A Dirac particle of mass $m$ and energy $E=1.25\,m$ meets a sharp step. Beyond it, an electrostatic potential energy $V_0$ adds to the energy, and a scalar potential $S_0$ adds to the mass. How large is $S_0$ for the solid curve in panel (b)?

Start with the relativistic energy relation beyond the step, in units $\hbar=c=1$:

$$k^2=(E-V_0)^2-(m+S_0)^2.$$

A travelling wave needs a real wave number $k$, so $|E-V_0|$ must exceed $m+S_0$. In panel (a), this means that the V must lie above the horizontal line. Where it lies below, the wave decays and carries no current: $T=0$.

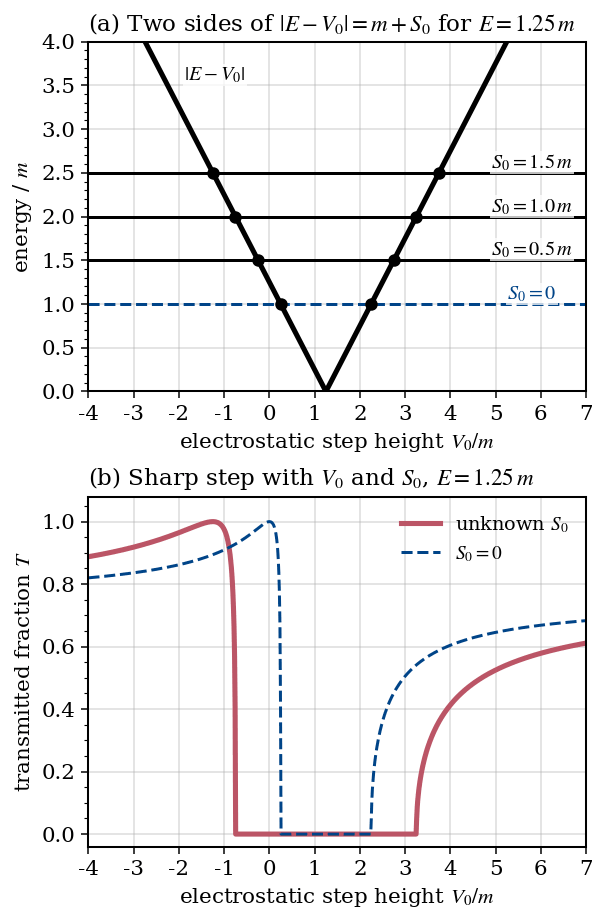

The two ends of the zero floor are therefore at $V_0=E\pm(m+S_0)$. Changing $S_0$ moves them apart symmetrically, and their separation is $2(m+S_0)$. Read both ends of the solid curve's floor and subtract: the separation is $4m$. Hence $m+S_0=2m$, and

$$S_0=m.$$

The dots on that line in panel (a) stand directly above the ends of the floor.

The peak gives a second, independent measurement. The Dirac wave has two components, and both must be continuous at the step. Nothing is reflected if their ratio is the same on both sides. That ratio is fixed by the particle's velocity, so the heavier particle must move as fast as the incident one. Equal velocity means an equal ratio of kinetic-plus-rest energy to mass:

$$\frac{E-V_0}{m+S_0}=\frac{E}{m}\quad\Rightarrow\quad V_0=-\frac{E}{m}\,S_0=-1.25\,S_0.$$

Find where the solid curve touches $T=1$ and divide that $V_0$ by $-1.25$. You get the same $S_0$.

To the right of the floor, $E-V_0$ is negative, and the wave belongs to the Dirac equation's lower continuum. The matching condition cannot be met there, so this branch stays below 1. This is one-particle scattering; pair creation is left out.